CUBIC STIFFNESS IN A PIEZOELECTRIC BAR RESONATOR: MARGIN COMMENTS

The statement under comment. A resonator with natural angular frequency ω₀, quality factor Q and a cubic restoring term bx³ per unit mass has its response peak at ω₀ + 3ba²/(8ω₀), where a is the displacement amplitude at the peak. The shift is proportional to the square of the motional current. The response at fixed drive voltage is multivalued over some range of frequency when the relative peak shift exceeds 4/(3√3 Q) in magnitude. At that threshold the response curve has a vertical tangent at the detuning √3 ω₀/(2Q), on the side towards which the peak moves.

PREPARATION

1. At “the bar obeys an oscillator equation with a cubic term”

Take a bar of hard lead zirconate titanate film on a chip, with length ℓ, width w and thickness h. One end is clamped, and the other carries a rigid block of mass M. The mass of the bar is left out, so the strain S = x/ℓ is uniform, where x is the displacement of the block along the bar. Electrodes cover the two large faces, and the field E = V/h is directed along the thickness.

For the axial stress T and the electric displacement D take

T = cS + c₃S³ − eE,  D = eS + εE.

Here c is the stiffness at constant field with the sides free of stress, and e is the effective piezoelectric coefficient, taken positive. The word “hard” stands for the premise that T is a single-valued function of S and E, without hysteresis. The block is pulled back by the force whT, so that

Mẍ = −wh(cx/ℓ + c₃x³/ℓ³) + ewV.

Add a viscous loss and a voltage V cos ωt of fixed amplitude V. Division by M gives

ẍ + 2Γẋ + ω₀²x + bx³ = F cos ωt,

with Γ = ω₀/(2Q), ω₀² = whc/(ℓM), b = (c₃/c)ω₀²/ℓ², F = ηV/M and η = ew.

2. At “the motional current”

The charge on the driven electrode is wℓD = ηx + (εwℓ/h)V(t). Its second part is the charge of a fixed capacitor. The first part gives the motional current i = ηẋ. Near resonance its amplitude is I = ηω₀a, so any shift proportional to a² is proportional to I²:

3ba²/(8ω₀) = 3bI²/(8η²ω₀³).

The factor between shift and I² contains neither the drive voltage nor Q.

3. At “on the side towards which the peak moves”

Let s = +1 for b > 0 and s = −1 for b < 0. Write κ = 3b/(8ω₀), and measure everything in units of Γ:

Δ = s(ω − ω₀)/Γ,  y = |κ|a²/Γ,  p = |κ|F²/(4ω₀²Γ³).

Thus Δ is the detuning counted towards the shifted peak, y is the shift belonging to the amplitude a, and p measures the drive. Stiffening and softening bars then share one set of formulas. In these units the claim is that the threshold lies at p = 8/(3√3) and Δ = √3.

FIRST DERIVATION: HARMONIC BALANCE AND A CUBIC

4. At “insert a sinusoidal trial solution”

Put x = a cos τ with τ = ωt − φ, so φ is the lag of the displacement behind the voltage. The cube is

x³ = a³(¾ cos τ + ¼ cos 3τ).

The drive is F cos(τ + φ) = F cos φ cos τ − F sin φ sin τ. Equating the coefficients of cos τ and of −sin τ gives

(ω₀² − ω²)a + ¾ba³ = F cos φ,
2Γωa = F sin φ.

The second line fixes the velocity amplitude as ωa = (F/2Γ) sin φ. The motional current is therefore largest at φ = π/2, where it is in phase with the voltage. The first line then reads ω² = ω₀² + ¾ba², which to first order in b is ω = ω₀ + 3ba²/(8ω₀). This is the amplitude-frequency effect.

5. At “the third harmonic may be dropped”

The term ¼ba³ cos 3τ drives a displacement a₃ cos 3τ. With ω = ω₀ and the loss left out, (ω₀² − 9ω₀²)a₃ + ¼ba³ = 0, hence a₃ = ba³/(32ω₀²).

Its first-order return to the fundamental comes from 3b(a cos τ)²a₃ cos 3τ, whose cos τ part is ¾ba²a₃. Compared with ¾ba³ this is the fraction a₃/a = ba²/(32ω₀²), or one twelfth of the relative peak shift 3ba²/(8ω₀²). At the threshold its magnitude is 1/(9√3 Q), which vanishes as Q grows.

6. At “square and add”

Near resonance replace ω₀² − ω² by −2ω₀(ω − ω₀), and ω by ω₀ in the loss term. The first replacement drops the fraction (ω − ω₀)/(2ω₀) of the detuning term, whose magnitude at the threshold detuning is √3/(4Q). Squaring and adding the two balances, then dividing by 4ω₀², gives

a²[(ω − ω₀ − κa²)² + Γ²] = F²/(4ω₀²).

In the units of comment 3 this is

y[(Δ − y)² + 1] = p.  (A)

Since the bracket is at least 1, y cannot exceed p. Equality holds at Δ = y = p. So p is more than a measure of drive: it is the peak shift itself in units of Γ.

7. At “the curve folds when the discriminant vanishes”

Hold Δ fixed and regard p in (A) as a function of y. Its slope is

∂p/∂y = 3y² − 4Δy + Δ² + 1.

This quadratic has two different real zeros when 16Δ² − 12(Δ² + 1) > 0, that is when Δ² > 3. For Δ < −√3 both zeros are negative and lie outside the physical range y > 0. For Δ > √3 they are

y₋ = (2Δ − r)/3 and y₊ = (2Δ + r)/3, with r = √(Δ² − 3).

The function p(y) rises from zero to a maximum p₁ at y₋, falls to a minimum p₂ at y₊, and then rises without bound. Three amplitudes belong to one drive when p₂ < p < p₁.

At Δ = √3 the zeros merge at y = 2/√3. Insertion in (A) gives

p = (2/√3)(1/3 + 1) = 8/(3√3).

At this pair of values equation (A) becomes (y − 2/√3)³ = 0, a triple root.

8. At “hence the threshold drive”

The discriminant gives a condition on frequency. A condition on drive requires a statement about all frequencies at once. Follow p₁ and p₂ as Δ increases. Because ∂p/∂y = 0 on both, their rates of change are

dp/dΔ = 2y(Δ − y).

At y₋ the factor Δ − y equals (Δ + r)/3, and at y₊ it equals (Δ − r)/3. Both are positive, since r < Δ. Thus p₁ and p₂ start together at 8/(3√3) and rise from there, and no frequency gives three solutions when p ≤ 8/(3√3).

Conversely, both y₋ and Δ − y₋ are at least Δ/3, so p₁ ≥ Δ³/27 grows without bound. For any p above 8/(3√3) there is a Δ at which p₁ = p and p₂ < p. A slightly larger Δ gives p₂ < p < p₁, hence three solutions.

The criterion is therefore p > 8/(3√3). Since the peak shift is pΓ and Γ/ω₀ = 1/(2Q), the relative peak shift must exceed

[8/(3√3)] · 1/(2Q) = 4/(3√3 Q).

The tangent first becomes vertical at |ω − ω₀| = √3 Γ = √3 ω₀/(2Q). This completes the first derivation.

SECOND DERIVATION: FREE PERIOD, ACTION AND PHASE

9. At “the free oscillation has an amplitude-dependent frequency”

Start again from the equation of motion in comment 1, first without drive and loss. Conservation of energy between x and the turning point a gives

ẋ² = (a² − x²)[ω₀² + ½b(a² + x²)].

Put x = a sin χ. One quarter of the period corresponds to χ from 0 to π/2, so the period is

t₀ = 4 ∫₀^{π/2} dχ / √(ω₀² + ½ba²(1 + sin²χ)).

For b < 0 this requires |b|a² < ω₀². Expand the root to first order in b. The mean of 1 + sin²χ over the quarter period is 3/2, so

t₀ = (2π/ω₀)[1 − 3ba²/(8ω₀²)].

The free frequency is Ω(a) = 2π/t₀ = ω₀ + κa² to this order. No trial waveform has been used.

10. At “drive and loss change amplitude and phase slowly”

Use the action J, the area enclosed by the orbit in the (x, ẋ) plane divided by 2π, and its angle α. To leading order the orbit is an ellipse:

x = a cos α,  ẋ = −ω₀a sin α,  J = ½ω₀a².

Without drive and loss, J is constant and α advances at the rate Ω(a).

The drive adds the energy −xF cos ωt per unit mass. With ψ = α − ωt its average over a cycle is −½Fa cos ψ. Hamilton's equations turn this into the rates −½Fa sin ψ for J and −½F cos ψ · da/dJ for α, where da/dJ = 1/(ω₀a).

The loss changes J at the rate (ẋ/ω₀)(−2Γẋ), with average −2ΓJ. Its effect on α is proportional to xẋ and averages to zero. Altogether

dJ/dt = −2ΓJ − ½Fa sin ψ,
dψ/dt = Ω(a) − ω − F cos ψ/(2ω₀a).

11. At “the steady response”

Set both rates to zero. The first gives sin ψ = −2Γω₀a/F, which is negative, so write ψ = −π/2 − θ with θ between −π/2 and π/2. Then sin ψ = −cos θ and cos ψ = −sin θ. The two conditions become

a = [F/(2Γω₀)] cos θ,
ω = ω₀ + κa² + Γ tan θ.

The peak lies at θ = 0. There ω = ω₀ + κa², which is the amplitude-frequency effect by the second route.

In the units of comment 3, and with θ replaced by −θ when b < 0, the whole response curve at fixed drive is given by one parameter:

y = p cos²θ,  Δ = p cos²θ + tan θ.  (B)

12. At “the response becomes multivalued”

In (B) each θ gives one steady state, and Δ runs from −∞ to +∞ as θ runs through its interval. The response is single-valued if Δ increases throughout. Differentiate:

dΔ/dθ = sec²θ − 2p sin θ cos θ = sec²θ (1 − 2p sin θ cos³θ).

The product sin θ cos³θ has the derivative cos²θ(cos²θ − 3 sin²θ). For positive θ it rises up to tan θ = 1/√3, that is θ = π/6, and falls afterwards. Its largest value is ½ · (3√3/8) = 3√3/16. A falling stretch of Δ therefore exists when

p > 16/(2 · 3√3) = 8/(3√3).

θ is varied in the plot of Δ from (B), with p held fixed on each curve at half the threshold value, at the threshold and at three times the threshold value. The lowest curve rises throughout, and the middle one becomes level at θ = π/6 without falling. The uppermost has a falling stretch, over which one detuning belongs to three values of θ.

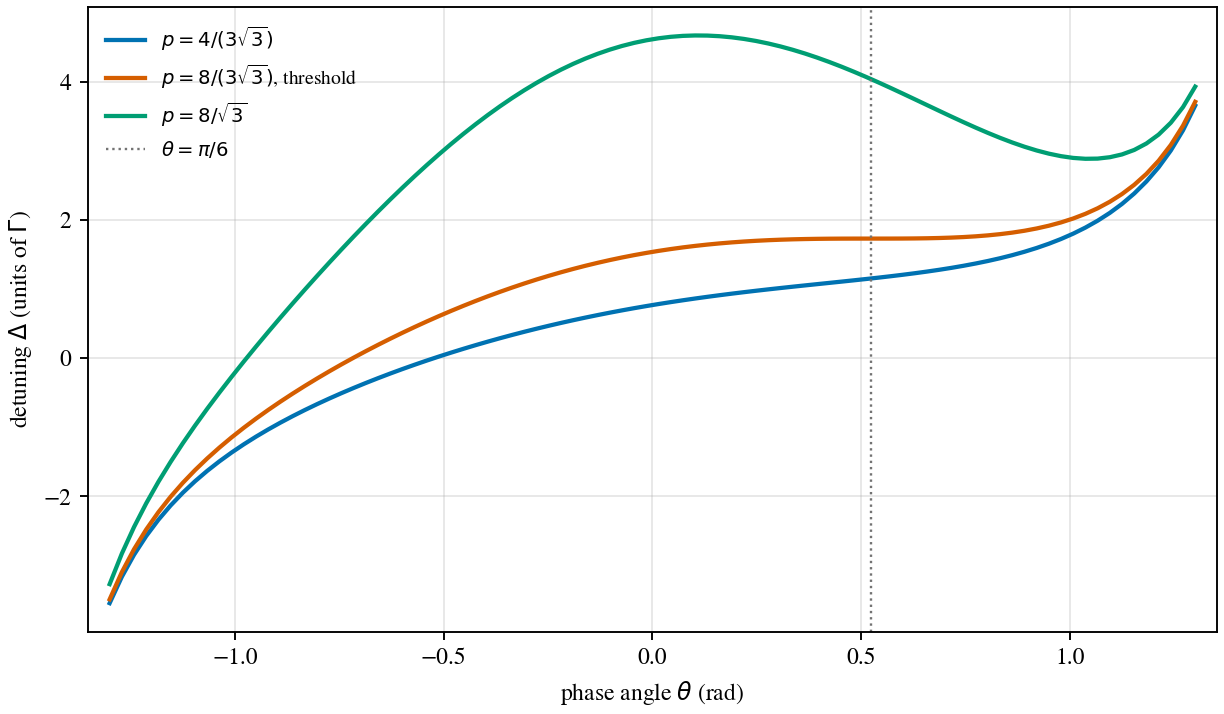

At the threshold, with θ = π/6, equation (B) gives

Δ = ¾ · 8/(3√3) + 1/√3 = 2/√3 + 1/√3 = √3.

Multiplication by Γ = ω₀/(2Q) gives the relative peak shift 4/(3√3 Q) and the detuning √3 ω₀/(2Q). No cubic had to be solved, and the condition on drive came directly. This completes the second derivation.

CONSEQUENCES

13. At “bistability”

Three steady states make a bistable resonator if two of them are stable. Take b > 0; the case b < 0 follows by replacing ψ with π − ψ. Since J is proportional to y, and F/(2ω₀Γa) = √(p/y), the slow equations in the scaled time Γt are

y′ = −2y − 2√(py) sin ψ,
ψ′ = y − Δ − √(p/y) cos ψ.

Linearise about a steady state, where √(p/y) sin ψ = −1 and √(p/y) cos ψ = −tan θ. The matrix of derivatives has the rows

(−1, 2y tan θ) and (1 − tan θ/(2y), −1).

Its trace is −2, and its determinant is

1 − 2y tan θ + tan²θ = sec²θ − 2p sin θ cos θ = dΔ/dθ.

With a negative trace, a steady state is stable when the determinant is positive. So the stretches on which Δ rises with θ are stable, and the falling stretch is unstable. Above the threshold 1 − 2p sin θ cos³θ has exactly two zeros, one on each side of π/6. The curve rises, falls and rises again, which leaves two stable states and one unstable state between the folds.

14. At “4/(3√3 Q) and √3/(2Q)”

These two numbers belong to different points of the same threshold curve. The first locates the peak, and the second locates the vertical tangent. In units of Γ they are 8/(3√3) and √3 = 9/(3√3), so the tangent lies farther from ω₀ than the peak by the factor 9/8. At the tangent y = 2/√3, which is three quarters of the peak value. The motional current there is √3/2 of its peak value.

15. At “the threshold voltage”

The peak amplitude is a = FQ/ω₀². Setting 3|b|a²/(8ω₀²) equal to 4/(3√3 Q) gives

F² = 32ω₀⁶/(9√3 |b|Q³),  V = MF/η.

At fixed ω₀, b, M and η the threshold voltage varies as Q^(−3/2). The peak current I = ηω₀a varies as Q^(−1/2), because a² = 32ω₀²/(9√3 |b|Q). The voltage and the motional current are in phase at the peak, with the ratio V/I = Mω₀/(Qη²).

16. At “a numerical case”

All material and device parameters here are assumed for a model bar: ℓ = 100 µm, w = 20 µm, h = 2 µm, M = 10⁻⁹ kg, c = 80 GPa, e = 10 C/m², c₃/c = −5000 and Q = 1000. The negative ratio makes the model bar soften, so its peak moves down in frequency. The formulas above give:

Natural frequency ω₀/2π: 900 kHz
Relative peak shift at threshold, magnitude: 7.70 × 10⁻⁴
Vertical tangent below ω₀/2π by: 780 Hz
Peak displacement amplitude at threshold: 64.1 nm
Peak strain amplitude at threshold: 6.41 × 10⁻⁴
Peak motional current at threshold: 72.5 µA
Threshold voltage amplitude: 10.3 mV

Now let the voltage amplitude be 18 mV, above the threshold. Then p = 4.75. The zeros of 1 − 2p sin θ cos³θ, inserted in (B), place the folds at Δ = 2.92 and Δ = 4.80.

In a sweep slow compared with 1/Γ and directed downwards in frequency, the state stays on the branch of large current until it is 2160 Hz below ω₀/2π, where that branch ends. In an upward sweep the branch of small current ends 1310 Hz below ω₀/2π. Between these frequencies the current depends on the direction of the sweep.

17. At “a quadratic term does not shift the frequency”

It does so in second order. Add gx² to the left side of the equation of motion. With ω = ω₀ and the loss left out, the square of a cos τ produces a constant displacement −ga²/(2ω₀²) and a second harmonic [ga²/(6ω₀²)] cos 2τ. Their products with a cos τ in gx² return the term −[5g²a³/(6ω₀²)] cos τ. Added to ¾ba³ cos τ, this replaces b by

b − 10g²/(9ω₀²).

To order a², a quadratic term thus contributes softening whatever its sign. When this combination differs from zero it takes the place of b in κ, and the threshold written as a relative peak shift remains 4/(3√3 Q).

WHAT EACH ROUTE ASSUMES

18. Both routes

Both assume one degree of freedom, a viscous loss with constant Q, a voltage of fixed amplitude, and a restoring force that is a single-valued function of x with constant b. Both work to leading order in 1/Q and in the relative frequency shift. Heating and hysteresis are outside these premises.

19. The first route

Harmonic balance assumes that the motion is periodic with the period of the drive, and that its fundamental alone enters the balance. It needs no slow change of amplitude, because it treats steady states alone. For the same reason it counts the solutions without deciding which are stable.

20. The second route

The action-phase route assumes that loss, drive, detuning and nonlinear shift alter the orbit little during one cycle, so that their effects may be averaged over the cycle. It takes the free frequency from conservation of energy, and as written it sets g = 0. In return it describes the approach to the steady state, and so establishes that the multivalued response is bistable.